**Ifeoma:** Two electrons on two sites, solved exactly, with hopping $t$ and on-site repulsion $U$. The repulsion is scaled to $\lambda U$, and we follow the correlation energy $E_c^\lambda$ relative to its full value $E_c$. The legend keeps $U/t$ to itself, and I say we can't recover it. In panel (a) the blue curve is straight over its right half. That is the strong-coupling limit, where correlation is linear in $\lambda$, so any larger $U/t$ would draw the same curve. We get a lower bound at best.

**Tomás:** I think the curve still fixes a value. Straight, yes, but is it proportional to $\lambda$?

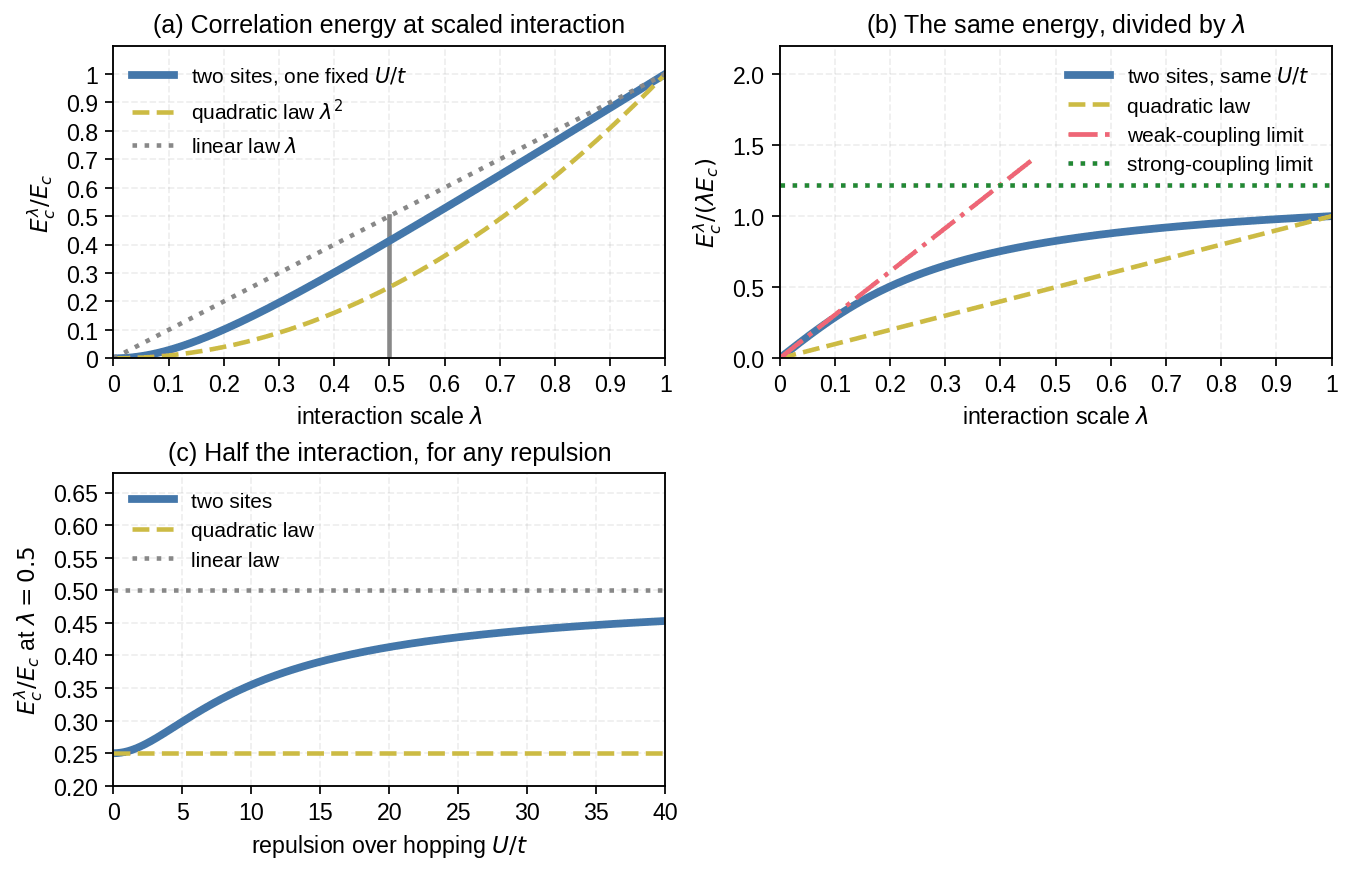

**Ifeoma:** What would the difference be?

**Tomás:** An offset. Panel (b) divides by $\lambda$, so proportionality would make the blue curve flat and put it on the green dotted line. Look at the right edge.

**Ifeoma:** It's still below green, and still climbing. All right, the limit hasn't been reached. But where does a straight line with an offset come from?

**Tomás:** From kinetic energy. The uncorrelated determinant puts both electrons on the same site half of the time, which costs $\lambda U/2$. Strong correlation removes that cost, but it pins one electron to each site and gives up the hopping energy $2t$. So at strong coupling $|E_c^\lambda|\approx\lambda U/2-2t$. The slope settles early; the $2t$ fades only in comparison with $\lambda U/2$.

**Ifeoma:** Then the offset carries the information I thought was lost. How do you get a number out of it?

**Tomás:** I'd use the two limits in (b), since both are drawn for the hidden $U/t$. The salmon line is second-order perturbation theory: a coupling $\lambda U/2$ to the doubly excited determinant, which lies $4t$ higher. That gives $|E_c^\lambda|=\lambda^2U^2/(16t)$. Green is $\lambda U/2$. Set them equal:

$$\frac{\lambda^2U^2}{16t}=\frac{\lambda U}{2}\quad\Rightarrow\quad \frac{U}{t}=\frac{8}{\lambda_\times}.$$

The unknown $E_c$ on the axis divides both lines, so it drops out.

**Ifeoma:** They cross at $\lambda_\times=0.40$, so $U/t=20$. A reading error of 0.01 would shift that by about half a unit. I'd like a check that doesn't use those two lines.

**Tomás:** Take the height at which blue meets the grey vertical line in (a). Find the same height on the blue curve in (c), then go down to the axis.

**Ifeoma:** I land at the same repulsion. And because that curve only rises over the range drawn, there is no second candidate there. It's getting flat, though: between 16 and 24 it gains only about 0.03, so a misreading of 0.01 moves my answer by nearly three units.

**Tomás:** That's the true part of your objection. Towards strong coupling, the half-interaction ratio becomes a poor ruler. The crossing does better here.

**Ifeoma:** Let me test the offset too. The exact expression is

$$|E_c^\lambda|=\sqrt{4t^2+\lambda^2U^2/4}-2t.$$

At $\lambda=1$ and $U=20t$ this is $\sqrt{104}\,t-2t=8.2t$. The strong-coupling limit is $10t$, and $10/8.2=1.22$, which is where green runs. But the shortfall is $1.8t$. You promised me $2t$.

**Tomás:** The electrons aren't pinned completely. Virtual hops onto the doubly occupied site and back lower the singlet by $4t^2/U$, which is $0.2t$ here.

**Ifeoma:** Superexchange! So the gap between blue and green at the right edge is the lost hopping energy minus the superexchange energy.

**Tomás:** And the salmon line tells you what this $U/t$ means for one term of a double hybrid, the second-order correlation that it adds with weight $\lambda^2$. Continue the line to $\lambda=1$.

**Ifeoma:** Second order gives $400t/16=25t$ there, against $8.2t$ exactly: three times too much. Yet near the origin blue and salmon coincide.

**Tomás:** So for this pair of sites the second-order term stands in for $E_c^\lambda$ only while $\lambda U/t$ is small. That isn't the yellow quadratic law, which scales the full $E_c$ by $\lambda^2$: near the origin yellow is three times too low. Where would you stop trusting salmon?

**Ifeoma:** Where blue visibly peels away from it. By $\lambda=0.2$ it clearly has, and there the effective repulsion is only $4t$.